# Contact time for a thiol print on silver: a missing length

## Premises

I want the contact time that a PDMS stamp loaded with octadecanethiol needs to put a surface density $G$ of thiol onto a silver film. The model has one dimension. The coordinate $z$ points from the silver, at $z=0$, into the stamp.

- The ink starts at uniform volume concentration $c_0$ (molecules per volume) and moves with a constant diffusivity $D$.
- The silver is a perfect sink until the target $G$ is reached: the concentration at $z=0$ is zero, and every molecule that arrives there stays on the silver.
- The stamp has thickness $h$ and is thick, which means that the ink leaves as it would from a half-space. I test this below for the numbers in use.

The conditions of the print are a loading $c_0=$ 6 × 10¹⁷ $\mathrm{cm^{-3}}$ and a thickness $h=$ 2 mm. For the model ink I assume a diffusivity $D=$ 5 × 10⁻⁷ $\mathrm{cm^2/s}$ and a target density $G=$ 5 × 10¹⁴ $\mathrm{cm^{-2}}$. The times that follow are therefore results of this model, not measured properties of octadecanethiol in PDMS.

## First attempt (wrong)

**This attempt is wrong, and so is its answer.** I keep it because it passes the first check that I gave it.

I reasoned in terms of the fraction of its ink that the stamp has to give up. By time $t$, a thick stamp has released the fraction

$$\varphi(t)=\frac{2}{h}\sqrt{\frac{Dt}{\pi}} .$$

This line is correct, and the mended derivation below proves it. Then I wrote down the fraction that the print requires:

$$\varphi_{\text{need}}=\frac{G}{c_0}.$$

With both densities in centimetre units I got $\varphi_{\text{need}}=$ 8.33 × 10⁻⁴. Setting $\varphi(t)=\varphi_{\text{need}}$ and solving for the time gave

$$t_{\text{wrong}}=\frac{\pi h^2}{4D}\left(\frac{G}{c_0}\right)^2 ,$$

and with $h$ in centimetres and $D$ in $\mathrm{cm^2/s}$ this came to 0.0436 s.

My check was the dependence on loading. Halving $c_0$ doubles $\varphi_{\text{need}}$ and so quadruples the time. The correct law has the same dependence, so this check could not expose the error.

## The symptom

I repeated the arithmetic in metres. The stamp, the ink and the target were unchanged, but the answer became 4.36 × 10⁻⁶ s instead of 0.0436 s.

A contact time cannot depend on the ruler. The factor $h^2/D$ is a time and keeps its value in seconds under the change of units, so the trouble has to sit in the other factor, $(G/c_0)^2$. The number that stands for $G/c_0$ shrinks by the number of centimetres in a metre, and the computed time shrinks by the square of that number.

The dimensions say the same. The expression for $t_{\text{wrong}}$ has the dimension

$$\frac{\text{length}^2}{\text{length}^2/\text{time}}\times\text{length}^2=\text{time}\times\text{length}^2 ,$$

which is not a time.

## The faulty line

The faulty line is $\varphi_{\text{need}}=G/c_0$. It compares a surface density with a volume concentration as if their ratio were a pure number. But $G$ counts molecules per area and $c_0$ counts molecules per volume, so $G/c_0$ is a length. It is the thickness of a layer of fresh stamp that holds $G$ molecules per unit area. Here it is 8.33 µm.

A fraction of the ink needs the total ink per area, $c_0h$, in the denominator:

$$\varphi_{\text{need}}=\frac{G}{c_0h}.$$

Its value is 0.00417. Equating it to the released fraction gives

$$\frac{G}{c_0h}=\frac{2}{h}\sqrt{\frac{Dt}{\pi}}
\quad\Longrightarrow\quad
\frac{G}{c_0}=2\sqrt{\frac{Dt}{\pi}} .$$

The length that my faulty line lacked is the thickness $h$, which cancels once it is put in. What remains is a comparison of two lengths: the thickness of fresh stamp that holds the target amount, and a diffusion length that grows as $\sqrt{t}$.

## Mended derivation

I now derive the release from the diffusion equation, without using the thickness. The problem on the half-space $z>0$ is

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial z^2},\qquad c(z,0)=c_0,\qquad c(0,t)=0,\qquad c\to c_0\ \text{for}\ z\to\infty .$$

**Profile.** I put $c=c_0f(\eta)$ with $\eta=z/(2\sqrt{Dt})$. Then

$$\frac{\partial c}{\partial t}=-\frac{c_0\,\eta}{2t}\,f'(\eta),\qquad
D\frac{\partial^2c}{\partial z^2}=\frac{c_0}{4t}\,f''(\eta),$$

and the diffusion equation becomes

$$f''=-2\eta f' .$$

One integration gives $f'=A\,e^{-\eta^2}$. The conditions $f(0)=0$ and $f(\infty)=1$ fix $A=2/\sqrt{\pi}$, because $\int_0^\infty e^{-\eta^2}d\eta=\sqrt{\pi}/2$. Hence

$$c(z,t)=c_0\,\operatorname{erf}\!\left(\frac{z}{2\sqrt{Dt}}\right).$$

**Flux.** The concentration rises into the stamp, so ink flows towards the silver. Counted positive in that direction, the flux at the contact is

$$J(t)=D\left.\frac{\partial c}{\partial z}\right|_{z=0}
=D\,c_0\,\frac{2}{\sqrt{\pi}}\,\frac{1}{2\sqrt{Dt}}
=c_0\sqrt{\frac{D}{\pi t}} .$$

It diverges at $t=0$, but as $t^{-1/2}$, which is integrable.

**Delivered density.** Integration over the contact gives

$$G(t)=\int_0^tJ(s)\,ds=2c_0\sqrt{\frac{Dt}{\pi}} .$$

Dividing by $c_0h$ reproduces the released fraction $\varphi(t)$ that I used in the first attempt.

**Balance.** The same amount must be missing from the stamp. With $z=2\sqrt{Dt}\,\eta$,

$$\int_0^\infty(c_0-c)\,dz=2c_0\sqrt{Dt}\int_0^\infty\operatorname{erfc}(\eta)\,d\eta=2c_0\sqrt{\frac{Dt}{\pi}},$$

since the last integral equals $1/\sqrt{\pi}$. The ink lost by the stamp equals the ink gained by the silver.

**Contact time.** Solving for $t$ gives

$$\boxed{\,t=\frac{\pi G^2}{4Dc_0^2}\,}$$

The dimension is now $\text{length}^2/(\text{length}^2/\text{time})=\text{time}$. At fixed $G$ and $D$, halving the loading quadruples the contact time.

For the model print, $t=$ 1.09 s. With half the loading it is 4.36 s.

## Is this stamp thick?

The half-space has no back face, but the stamp does. To test the replacement I take a slab of thickness $h$ whose back face passes no ink, so $\partial c/\partial z=0$ at $z=h$. The sine series that meets both boundary conditions and the uniform start is

$$c(z,t)=\sum_{n=0}^{\infty}\frac{4c_0}{(2n+1)\pi}\,
\sin\!\left(\frac{(2n+1)\pi z}{2h}\right)
\exp\!\left(-\frac{(2n+1)^2\pi^2Dt}{4h^2}\right).$$

Integrating it over the slab gives the ink that remains. Subtracting this from $c_0h$ and dividing by $c_0h$ gives the released fraction

$$\varphi_{\text{slab}}(t)=1-\sum_{n=0}^{\infty}\frac{8}{(2n+1)^2\pi^2}
\exp\!\left(-\frac{(2n+1)^2\pi^2Dt}{4h^2}\right).$$

At the contact time found above, the slab has released 0.00416667 of its ink, and the half-space formula gives 0.00416667. The stamp counts as thick for this print. The diffusion length $\sqrt{Dt}$ is 7.39 µm, against a thickness of 2 mm.

## Size of the error

Dividing the wrong time by the right one leaves the square of the bare number that stands for the thickness:

$$\frac{t_{\text{wrong}}}{t}=\left(\frac{h}{1\ \text{unit of length}}\right)^2 .$$

Since the delivered density grows as $\sqrt{t}$, a contact held for $t_{\text{wrong}}$ delivers the fraction

$$\frac{G(t_{\text{wrong}})}{G}=\frac{h}{1\ \text{unit of length}}$$

of the target, provided that this number is at most 1.

| Calculation | Contact time (s) | Delivered density / target |
|---|---|---|
| Mended | 1.09 | 1 |
| Wrong, in centimetres | 0.0436 | 0.200 |
| Wrong, in metres | 4.36 × 10⁻⁶ | 0.00200 |

In centimetres the slip makes the contact too short by a factor of 25. The silver then receives 20 % of the intended thiol.

The ratio also shows how the slip can hide. For a stamp exactly 1 cm thick, a calculation in centimetres gives the right number of seconds from the wrong formula. Agreement at one thickness would have proved nothing, whereas the change of units exposes the fault at any thickness.

Stamp thickness $h$ is varied in the plot, which shows the contact time from the mended formula and from the wrong one in both units, with $c_0=$ 6 × 10¹⁷ $\mathrm{cm^{-3}}$, $D=$ 5 × 10⁻⁷ $\mathrm{cm^2/s}$ and $G=$ 5 × 10¹⁴ $\mathrm{cm^{-2}}$ held fixed. The mended time is the same at every thickness, while both wrong times grow as $h^2$. The centimetre line crosses the mended one at 1 cm, and the metre line stays far below both.

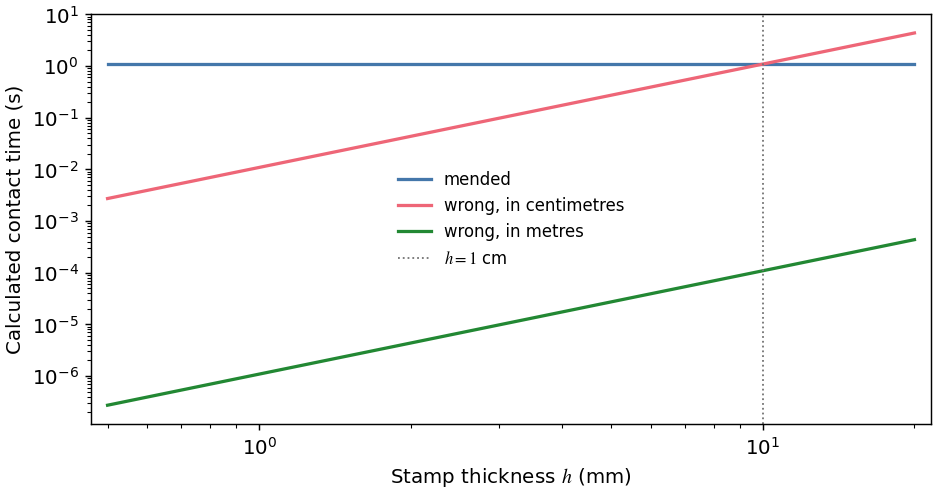

## What the mended law tells me about the print

**Half the thiol arrives early.** Because $G(t)\propto\sqrt{t}$, half the target is delivered in a quarter of the contact time. For the model print that is 0.273 s.

**The result is a lower bound on the time.** Suppose the silver takes up ink less than perfectly, so that the concentration at $z=0$ is some $g(t)\ge0$ instead of zero. The difference between the new profile and the old one obeys the same diffusion equation, starts at zero and has the boundary value $g(t)$. By the maximum principle for bounded solutions it is nowhere negative. The stamp therefore retains at least as much ink at every depth, and the silver has received no more. With the same $c_0$ and $D$, no such contact reaches $G$ sooner than $\pi G^2/(4Dc_0^2)$.

**A second print without re-inking is a different problem from a weaker loading.** Suppose I move the stamp to fresh silver without a pause, so that the ink profile carries over. The stamp then sees one continuous sink. After $m$ prints it must have delivered $mG$, which takes the total time $m^2t$. Print number $m$ alone takes

$$m^2t-(m-1)^2t=(2m-1)\,t .$$

The second print needs $3t$, here 3.27 s. The factor of four belongs to a stamp whose loading is uniform at $c_0/2$; the factor of three belongs to a stamp that is still at $c_0$ in its depth and depleted near the silver.

In each of these cases I compare $G/c_0$ with a length set by diffusion, never $G$ with $c_0$ itself.